# Watson's Hamiltonian for a nonlinear molecule

## 1. Premises and conventions

1. $N$ nuclei of masses $m_i$ move nonrelativistically on one potential surface $V$, which is invariant under translations and rotations. The Hamiltonian is $-\sum_i(\hbar^2/2m_i)\nabla_i^2+V$. The free motion of the centre of mass is separated and dropped.
2. $V$ has a minimum at a nonlinear configuration $\mathbf a_i$, with $\sum_i m_i\mathbf a_i=0$. This is the reference configuration.
3. The body-fixed frame is defined by the Eckart conditions, Eq. (2).
4. Configurations are restricted to the region around the reference in which the matrix $S$ of Eq. (5) is positive definite.

Greek indices label the body axes $1,2,3$ and are summed when repeated. The index $i$ labels nuclei, and $k,n$ label the $3N-6$ vibrations; sums over these are written out. A scalar added to a matrix stands for that scalar times the unit matrix.

Let $e_\alpha$ be the unit column vectors of the body axes. Define the antisymmetric $3\times3$ matrices $E_\alpha$ by $E_\alpha v=e_\alpha\times v$, so that $(E_\alpha)_{\beta\gamma}=-\epsilon_{\alpha\beta\gamma}$. For any symmetric matrix $M$,

$$\operatorname{tr}(ME_\alpha)=0,\qquad e_\alpha^TME_\alpha=0. \tag{1}$$

Both relations hold because a symmetric pair of indices is contracted with $\epsilon_{\alpha\beta\gamma}$. The second is a row vector, summed over $\alpha$.

**Mass-weighted coordinates.** With $\mathbf r_i$ the body-frame position relative to the centre of mass, put $x_i=\sqrt{m_i}\,\mathbf r_i$ and $x_i^0=\sqrt{m_i}\,\mathbf a_i$. Collect these into $3N$-vectors $x$ and $x^0$, with scalar product $x\cdot y=\sum_i x_i\cdot y_i$. Let $G_\alpha$ apply $E_\alpha$ to every nucleus. The inertia tensor is then

$$I_{\alpha\beta}=G_\alpha x\cdot G_\beta x .$$

The rigid rotations of the reference are the vectors $t_\alpha=G_\alpha x^0$. They are linearly independent by premise 2. Hence $I^0_{\alpha\beta}=t_\alpha\cdot t_\beta$ is positive definite, and $\nu=(I^0)^{-1}$ exists.

The translations are the orthonormal vectors $\tau_\alpha$ with components $(m_i/m_{\rm tot})^{1/2}e_\alpha$, where $m_{\rm tot}$ is the total mass. They are orthogonal to the $t_\beta$ because $\sum_i m_i\mathbf a_i=0$.

**Eckart conditions.** The displacement $x-x^0$ is orthogonal to all translations and rotations of the reference:

$$x=x^0+\sum_k\ell_kQ_k,\qquad \ell_k\cdot\ell_n=\delta_{kn},\qquad \ell_k\cdot\tau_\alpha=\ell_k\cdot t_\alpha=0. \tag{2}$$

The normal-mode vectors are one such set $\ell_k$; the derivation holds for any orthonormal choice. Together the $\ell_k$, $\tau_\alpha$ and $t_\alpha$ span the $3N$-dimensional space. Their completeness relation is

$$\sum_k\ell_k\ell_k^T=1-\tau_\alpha\tau_\alpha^T-t_\gamma\,\nu_{\gamma\delta}\,t_\delta^T. \tag{3}$$

The three sum rules below follow from (3).

## 2. The effective inertia tensor

For any $3N$-vector $y$ define two $3\times3$ matrices, both linear in $y$:

$$F(y)=\sum_i y_i\,(x_i^0)^T,\qquad S(y)=\operatorname{tr}F(y)-F(y)^T. \tag{4}$$

Lagrange's identity for $(e_\alpha\times y_i)\cdot(e_\beta\times x_i^0)$ gives

$$S(y)_{\alpha\beta}=G_\alpha y\cdot t_\beta .$$

The antisymmetric part of $F(y)$ is fixed by the vector $\sum_i x_i^0\times y_i$, whose components are $t_\alpha\cdot y$. So $F(y)$ and $S(y)$ are symmetric when $y$ is orthogonal to the $t_\alpha$. This is true of $x^0$, of each $\ell_k$, and therefore of $x$. Introduce the symmetric matrices

$$K=F(x^0),\quad F=F(x),\quad b_k=S(\ell_k),\quad S=S(x)=I^0+\sum_kb_kQ_k,\quad W=S^{-1}. \tag{5}$$

Differentiating $I_{\alpha\beta}$ shows that $b_k=\tfrac12\,\partial I/\partial Q_k$ at $Q=0$. From (4), $S=\operatorname{tr}F-F$ and $I^0=\operatorname{tr}K-K$. Taking traces inverts these relations:

$$F=\tfrac12\operatorname{tr}S-S,\qquad K=\tfrac12\operatorname{tr}I^0-I^0. \tag{6}$$

Next evaluate $S(y)$ on translations and rotations. The centre-of-mass condition gives $F(\tau_\alpha)=0$. Further, $F(G_\alpha x)=E_\alpha F$, which is traceless by (1) and has the transpose $-FE_\alpha$. Hence

$$S(\tau_\alpha)=0,\qquad S(G_\alpha x)=FE_\alpha,\qquad S(t_\alpha)=KE_\alpha. \tag{7}$$

**Coriolis coefficients.** Define

$$\zeta^\alpha_{kn}=G_\alpha\ell_k\cdot\ell_n=\sum_i(\ell_{ik}\times\ell_{in})_\alpha=-\zeta^\alpha_{nk},\qquad c_{\alpha n}=G_\alpha x\cdot\ell_n=\sum_kQ_k\zeta^\alpha_{kn}. \tag{8}$$

The last equality uses $t_\alpha\cdot\ell_n=0$. The vector $G_\alpha x$ has no translational part, since $\sum_i\sqrt{m_i}\,x_i=0$. Applying (3) to it gives

$$G_\alpha x=(S\nu)_{\alpha\gamma}\,t_\gamma+\sum_nc_{\alpha n}\ell_n. \tag{9}$$

**First sum rule.** The scalar product of two vectors (9) is $I=S\nu S+cc^T$. The effective inertia tensor $I'$ and its inverse $\mu$ therefore factorise:

$$I'\equiv I-cc^T=S\nu S,\qquad \mu\equiv(I')^{-1}=WI^0W. \tag{10}$$

## 3. The kinetic-energy operator

**Classical form.** Let $\omega_\alpha$ be the body components of the angular velocity of the frame. Resolved on the body axes, the mass-weighted velocity is $\omega_\alpha G_\alpha x+\sum_k\ell_k\dot Q_k$. By (9) it splits into a part along the $t_\gamma$ and an orthogonal part along the $\ell_k$. Its square is

$$2T=\omega^TI'\omega+\sum_k\big(\dot Q_k+\omega_\alpha c_{\alpha k}\big)^2. \tag{11}$$

The vibrational momenta and the body components of the total angular momentum are

$$P_k=\frac{\partial T}{\partial\dot Q_k}=\dot Q_k+\omega_\alpha c_{\alpha k},\qquad J_\alpha=\frac{\partial T}{\partial\omega_\alpha}=(I'\omega)_\alpha+\pi_\alpha,$$

where the vibrational angular momentum is

$$\pi_\alpha=\sum_nc_{\alpha n}P_n=\sum_{k,n}\zeta^\alpha_{kn}Q_kP_n .$$

Substituting $\omega=\mu(J-\pi)$ in (11) gives

$$2T=(J_\alpha-\pi_\alpha)\,\mu_{\alpha\beta}\,(J_\beta-\pi_\beta)+\sum_kP_k^2. \tag{12}$$

**Volume element.** Equation (11) is the metric of the mass-weighted space, and (12) is its inverse. The shift $\dot Q_k\to\dot Q_k+\omega_\alpha c_{\alpha k}$ has unit determinant, so the metric has determinant $\det I'=(\det S)^2/\det I^0$. Up to a constant the volume element is

$$\rho\,d\Omega\,dQ,\qquad\rho=\det S,$$

where $d\Omega=\sin\theta\,d\theta\,d\phi\,d\chi$ is the invariant measure in the Euler angles. Premise 4 makes $\rho$ positive, so the coordinates are regular.

**Operators.** With $\partial_k=\partial/\partial Q_k$, set

$$P_k=-i\hbar\,\partial_k,\qquad\pi_\alpha=-i\hbar D_\alpha,\qquad D_\alpha=\sum_kc_{\alpha k}\partial_k,\qquad J_\alpha=-i\hbar R_\alpha .$$

Here $R_\alpha$ is the derivative with respect to a rotation of the frame about its own axis $\alpha$, at fixed $Q$. It acts on the Euler angles, so it commutes with $\partial_k$ and with functions of $Q$.

The flow of $R_\alpha$ preserves $d\Omega$. The flow of $D_\alpha$ preserves $dQ$, because $\sum_k\partial_kc_{\alpha k}=\sum_k\zeta^\alpha_{kk}=0$. Thus $J_\alpha$, $\pi_\alpha$ and $P_k$ can be integrated by parts in the measure $d\Omega\,dQ$ without extra terms.

Let $\Psi$ vanish near the boundary of the region. By premise 1 its kinetic energy is $\hbar^2/2$ times the integral of its squared mass-weighted gradient. The squared gradient is formed with the inverse metric (12):

$$\langle T\rangle=\frac12\int\Big\{\big[(J_\alpha-\pi_\alpha)\Psi\big]^*\mu_{\alpha\beta}\,(J_\beta-\pi_\beta)\Psi+\sum_k|P_k\Psi|^2\Big\}\rho\,d\Omega\,dQ .$$

Integration by parts identifies the operator:

$$\hat T=\frac1{2\rho}\Big[(J_\alpha-\pi_\alpha)\,\rho\,\mu_{\alpha\beta}\,(J_\beta-\pi_\beta)+\sum_kP_k\,\rho\,P_k\Big]. \tag{13}$$

## 4. Removing the weight

The function $\psi=\rho^{1/2}\Psi$ is normalised with $d\Omega\,dQ$. The Hamiltonian that acts on it is $H=\rho^{1/2}\hat T\rho^{-1/2}+V$.

Let $X_r$ run over the operators $R_\alpha-D_\alpha$ and $\partial_k$. Let $g^{rs}$ be the symmetric block-diagonal matrix with blocks $\mu$ and $1$, and sum over repeated $r,s$. Put $\Lambda=\ln\rho$, and let $\Lambda_r$ be the function $X_r\Lambda$. Then $\rho^{\mp1/2}X_r\rho^{\pm1/2}=X_r\pm\tfrac12\Lambda_r$, and (13) becomes

$$\rho^{1/2}\hat T\rho^{-1/2}=-\frac{\hbar^2}2\big(X_r+\tfrac12\Lambda_r\big)\,g^{rs}\,\big(X_s-\tfrac12\Lambda_s\big).$$

On multiplying out, the two terms that contain $\Lambda_r$ and one derivative of $\psi$ cancel, because $g^{rs}$ is symmetric. What remains is $-\tfrac12\hbar^2X_rg^{rs}X_s$ plus multiplication by the function

$$U=\frac{\hbar^2}8\Big[\Lambda_rg^{rs}\Lambda_s+2X_r\big(g^{rs}\Lambda_s\big)\Big].$$

The $R_\alpha$ annihilate functions of $Q$, and the two minus signs of $-D_\alpha$ cancel in each term. Therefore

$$H=\tfrac12(J_\alpha-\pi_\alpha)\mu_{\alpha\beta}(J_\beta-\pi_\beta)+\tfrac12\sum_kP_k^2+V+U, \tag{14}$$

$$U=\frac{\hbar^2}8\,(u_1+u_2+u_3+u_4), \tag{15}$$

with two vibrational terms and two Coriolis terms:

$$u_1=\sum_k(\partial_k\Lambda)^2,\qquad u_2=2\sum_k\partial_k^2\Lambda,$$

$$u_3=(D_\alpha\Lambda)\,\mu_{\alpha\beta}\,(D_\beta\Lambda),\qquad u_4=2D_\alpha\big(\mu_{\alpha\beta}D_\beta\Lambda\big).$$

They are evaluated with Jacobi's formula and the derivative of an inverse. For any first-order derivative $\partial$,

$$\partial\Lambda=\operatorname{tr}(W\,\partial S),\qquad\partial W=-W(\partial S)W. \tag{16}$$

## 5. The vibrational terms

Since $\partial_kS=b_k$ is constant, (16) gives

$$u_1=\sum_k\big[\operatorname{tr}(Wb_k)\big]^2,\qquad u_2=-2\sum_k\operatorname{tr}(Wb_kWb_k).$$

**Second sum rule.** Let $\Phi$ be any bilinear function of two matrices. Then $\Phi(S(y),S(y'))$ is bilinear in $y$ and $y'$, so (3) can be inserted. With (7),

$$\sum_k\Phi(b_k,b_k)=\sum_{i,\eta}\Phi(S_{i\eta},S_{i\eta})-\nu_{\gamma\delta}\,\Phi(KE_\gamma,KE_\delta). \tag{17}$$

Here $S_{i\eta}=x^0_{i\eta}-x_i^0e_\eta^T$ is the value of $S(y)$ for a unit displacement of nucleus $i$ along axis $\eta$. The first sum on the right is done with $\sum_ix_i^0(x_i^0)^T=K$.

For $u_1$, note that $\operatorname{tr}(WS_{i\eta})$ is component $\eta$ of the vector $(\operatorname{tr}W-W)x_i^0$. Hence

$$u_1=\operatorname{tr}\big[(\operatorname{tr}W-W)^2K\big]-w^T\nu w,\qquad w_\gamma\equiv\operatorname{tr}(WKE_\gamma). \tag{18}$$

For $u_2$, at fixed $i$ and $\eta$,

$$\operatorname{tr}(WS_{i\eta}WS_{i\eta})=(x^0_{i\eta})^2\operatorname{tr}W^2-2x^0_{i\eta}\,(W^2x_i^0)_\eta+\big[(Wx_i^0)_\eta\big]^2 .$$

Summed over $i$ and $\eta$, the three terms give $\operatorname{tr}K\operatorname{tr}W^2$, $-2\operatorname{tr}(W^2K)$ and $\operatorname{tr}(W^2K)$. Hence

$$u_2=-2\operatorname{tr}K\operatorname{tr}W^2+2\operatorname{tr}(W^2K)+2Z,\qquad Z\equiv\nu_{\gamma\delta}\operatorname{tr}(WKE_\gamma WKE_\delta). \tag{19}$$

## 6. The commutator of $\pi$ with $\mu$

**Third sum rule.** Apply the linear map $S(\cdot)$ to (9) and use (7). Since $D_\alpha S=\sum_nc_{\alpha n}b_n$, the result is

$$D_\alpha S=FE_\alpha-(S\nu)_{\alpha\gamma}KE_\gamma. \tag{20}$$

Multiply from the left by $e_\alpha^TM$, with $M$ any matrix, and sum over $\alpha$. Using $(S\nu)_{\alpha\gamma}e_\alpha^T=e_\gamma^T\nu S$ and renaming the summed index gives

$$e_\alpha^TM\,D_\alpha S=e_\alpha^T\,(MF-\nu SMK)\,E_\alpha .$$

By (1) this vanishes when the bracket is symmetric. Two choices of $M$ make it so. With (6), and with $\mu S=WI^0$ and $\nu S\mu=W$ from (10):

- For $M=W$ the bracket is $WF-\nu K=\tfrac12(\operatorname{tr}S)\,W-\tfrac12(\operatorname{tr}I^0)\,\nu$.
- For $M=\mu$ the bracket is $\mu F-WK=\tfrac12(\operatorname{tr}S)\,\mu-\tfrac12(\operatorname{tr}I^0)\,W$, because the two terms $WI^0$ cancel.

Therefore

$$e_\alpha^TW\,D_\alpha S=0,\qquad e_\alpha^T\mu\,D_\alpha S=0. \tag{21}$$

Equations (10) and (16) give $D_\alpha\mu=-W(D_\alpha S)\mu-\mu(D_\alpha S)W$. Multiply by $e_\alpha^T$ and sum. Both terms vanish by (21), so $D_\alpha\mu_{\alpha\beta}=0$. In operator form,

$$\sum_\alpha[\pi_\alpha,\mu_{\alpha\beta}]=0. \tag{22}$$

In the same way (16) and the first relation in (21) give $D_\alpha W_{\alpha\gamma}=0$.

## 7. The Coriolis terms

Insert (20) in Jacobi's formula. The matrix $WF$ is symmetric by (6), so $\operatorname{tr}(WFE_\alpha)=0$. With $\mu S\nu=W$,

$$D_\alpha\Lambda=-(S\nu w)_\alpha,\qquad\mu_{\alpha\beta}D_\beta\Lambda=-(Ww)_\alpha. \tag{23}$$

The scalar product of these two vectors is

$$u_3=w^T\nu w. \tag{24}$$

For $u_4$, use $D_\alpha W_{\alpha\gamma}=0$ and then differentiate the factor $W$ inside $w_\gamma$:

$$u_4=-2W_{\alpha\gamma}D_\alpha w_\gamma=2W_{\alpha\gamma}\operatorname{tr}\big[W(D_\alpha S)WKE_\gamma\big].$$

By (20), $W_{\alpha\gamma}D_\alpha S=W_{\alpha\gamma}FE_\alpha-\nu_{\gamma\delta}KE_\delta$. The second part reproduces the quantity $Z$ of (19):

$$u_4=2Y-2Z,\qquad Y\equiv W_{\alpha\gamma}\operatorname{tr}(WFE_\alpha WKE_\gamma). \tag{25}$$

## 8. Summing the four terms

Add (18), (19), (24) and (25). The terms $w^T\nu w$ and $Z$ cancel:

$$\frac{8U}{\hbar^2}=\operatorname{tr}\big[(\operatorname{tr}W-W)^2K\big]-2\operatorname{tr}K\operatorname{tr}W^2+2\operatorname{tr}(W^2K)+2Y. \tag{26}$$

No derivative is left, and every term is invariant under a rotation of the axes. At a given $Q$ we may therefore choose axes that diagonalise $S$. In these axes

$$W=\operatorname{diag}(\lambda_1,\lambda_2,\lambda_3),\qquad F=\operatorname{diag}(f_1,f_2,f_3),\qquad f_2+f_3=1/\lambda_1,$$

with cyclic permutations. The matrix $K$ need not be diagonal.

By the cyclic property of the trace, $Y=\operatorname{tr}(K\Xi)$ with $\Xi=W_{\alpha\gamma}E_\gamma WFE_\alpha W$. For a diagonal matrix,

$$E_1\operatorname{diag}(d_1,d_2,d_3)\,E_1=-\operatorname{diag}(0,d_3,d_2),$$

and cyclically. So $\Xi$ is diagonal, and its first element is

$$\Xi_{11}=-\big(\lambda_2\,\lambda_3f_3+\lambda_3\,\lambda_2f_2\big)\lambda_1=-\lambda_2\lambda_3 .$$

Each term of (26) is now the trace of $K$ times a diagonal matrix. The coefficient of $K_{11}$ is

$$(\lambda_2+\lambda_3)^2-2(\lambda_1^2+\lambda_2^2+\lambda_3^2)+2\lambda_1^2-2\lambda_2\lambda_3=-(\lambda_2^2+\lambda_3^2).$$

Add the cyclic partners and collect the coefficient of each $\lambda^2$. Since $K_{22}+K_{33}=I^0_{11}$,

$$\frac{8U}{\hbar^2}=-\big(\lambda_1^2I^0_{11}+\lambda_2^2I^0_{22}+\lambda_3^2I^0_{33}\big)=-\operatorname{tr}(WI^0W)=-\operatorname{tr}\mu .$$

## 9. Result

Under premises 1–4, and with no expansion in $Q$, the Hamiltonian for wavefunctions normalised with $d\Omega\,dQ$ is Watson's:

$$\boxed{H=\frac12\sum_{\alpha,\beta}(J_\alpha-\pi_\alpha)\,\mu_{\alpha\beta}\,(J_\beta-\pi_\beta)+\frac12\sum_kP_k^2+V+U,\qquad U=-\frac{\hbar^2}8\sum_\alpha\mu_{\alpha\alpha}} \tag{27}$$

- **Ordering.** By (22), and because $J_\alpha$ commutes with $\mu$, the first term equals $\tfrac12\mu_{\alpha\beta}(J_\alpha-\pi_\alpha)(J_\beta-\pi_\beta)$.
- **Pseudopotential.** $U$ is a function of $Q$ that contains no momentum operator, so it adds to $V$. It depends on the masses through $\mu$. It is negative because $\mu=WI^0W$ is positive definite.
- **Equilibrium value.** At $Q=0$, $\mu=\nu$. Let $I_a,I_b,I_c$ be the principal moments of $I^0$, and define the rotational constants as energies: $A=\hbar^2/2I_a$, $B=\hbar^2/2I_b$, $C=\hbar^2/2I_c$. Then

$$U_e=-\tfrac14(A+B+C). \tag{28}$$

The constant $U_e$ shifts all levels equally and cancels from transition energies. The pseudopotential enters these through $U-U_e$.

## 10. Illustration: a model of CH₄

Assume a regular tetrahedron with the carbon at its centre and an assumed bond length $r_e$ of 1.1 Å. The hydrogen mass $m_{\rm H}$ is 1.008 amu. The numbers below belong to this model.

**Equilibrium.** Place the hydrogens at $r_e/\sqrt3$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The carbon lies at the origin and contributes nothing to $K$. Both $K$ and $I^0$ are multiples of the unit matrix:

$$K=\tfrac12I_e,\qquad I^0=I_e,\qquad I_e=\tfrac83m_{\rm H}r_e^2 .$$

The moment $I_e$ is 5.40 × 10⁻⁴⁷ kg m². The three rotational constants coincide, and $B/hc$ is 5.183 cm⁻¹. By (28), $U_e=-\tfrac34B$, so $U_e/hc$ is −3.887 cm⁻¹.

**Distorted geometries.** Take a homogeneous strain $x_i=(1+\varepsilon)x_i^0$, with $\varepsilon$ a symmetric matrix. The displacement leaves the centre of mass fixed. Its matrix (4) is $F(\varepsilon x^0)=\tfrac12I_e\varepsilon$, which is symmetric, so the Eckart conditions hold. Then

$$S=I_e\big[1+\tfrac12(\operatorname{tr}\varepsilon-\varepsilon)\big]. \tag{29}$$

For $\varepsilon=\operatorname{diag}(\varepsilon_1,\varepsilon_2,\varepsilon_3)$, Eqs. (10) and (27) give

$$U=-\frac B4\left[\Big(1+\frac{\varepsilon_2+\varepsilon_3}2\Big)^{-2}+\Big(1+\frac{\varepsilon_3+\varepsilon_1}2\Big)^{-2}+\Big(1+\frac{\varepsilon_1+\varepsilon_2}2\Big)^{-2}\right]. \tag{30}$$

**The same quantity from the unsimplified form (15).** Here $WK$ is symmetric, so $w=0$ by (1), and $u_3=u_4=0$ by (23).

A strain displacement has squared length $\tfrac12I_e\operatorname{tr}\varepsilon^2$. Write the diagonal elements of $\varepsilon$ as $q_1,q_2,q_3$ and the off-diagonal ones as $q_4/\sqrt2$, $q_5/\sqrt2$, $q_6/\sqrt2$. Then $Q_k=(I_e/2)^{1/2}q_k$ are six of the nine orthonormal vibrational coordinates.

The other three vectors $\ell_k$ are orthogonal to every strain, so $\operatorname{tr}[\varepsilon F(\ell_k)]=0$ for all symmetric $\varepsilon$. As $F(\ell_k)$ is symmetric, it vanishes, and these three coordinates do not enter $\rho$. Equation (15) reduces to

$$U=\frac{\hbar^2}2\,\rho^{-1/2}\sum_k\partial_k^2\rho^{1/2}=2B\,\rho^{-1/2}\sum_{k=1}^6\frac{\partial^2\rho^{1/2}}{\partial q_k^2}, \tag{31}$$

with $\rho$ the determinant of (29). The table evaluates both forms for a strain amplitude $s$ of 0.1.

| $(\varepsilon_1,\varepsilon_2,\varepsilon_3)$ | $U/hc$ from (30), cm⁻¹ | $U/hc$ from (31), cm⁻¹ |
|---|---|---|
| $(0,0,0)$ | -3.887 | -3.887 |
| $(s,s,s)$ | -3.213 | -3.213 |
| $(0,0,s)$ | -3.646 | -3.646 |
| $(s,-s,0)$ | -3.907 | -3.907 |

The two forms agree in every row. The symmetric stretch $(s,s,s)$ gives $U=U_e/(1+s)^2$ and raises $U/hc$ above its equilibrium value by 0.675 cm⁻¹. The traceless strain $(s,-s,0)$ has no term linear in $s$ in (30) and lowers $U/hc$ by 0.0195 cm⁻¹.

Which distortions move the pseudopotential furthest from its equilibrium value? The plot shows $U/hc$ from (30) against $s$ for the three strains of the table, with $B/hc$ fixed at 5.183 cm⁻¹. The symmetric stretch and the uniaxial strain $(0,0,s)$ change $U$ in first order, the former with three times the slope at $s=0$, while the traceless strain keeps $U$ just below $U_e$ for either sign of $s$.

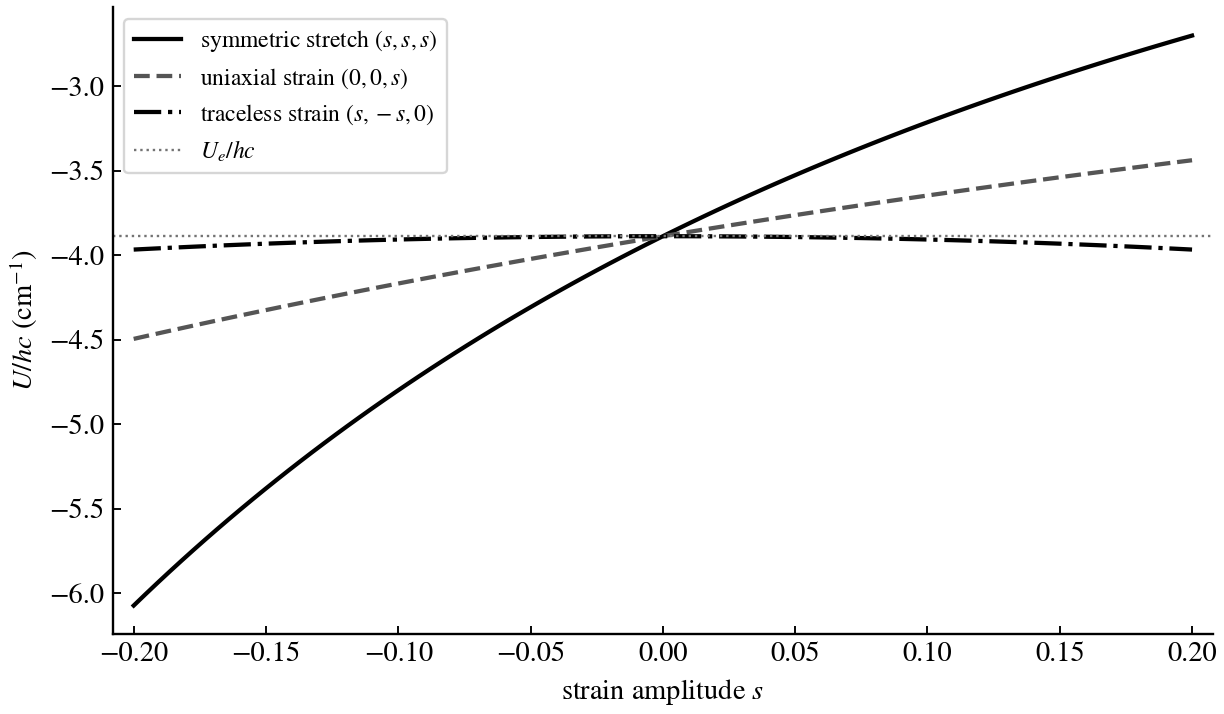

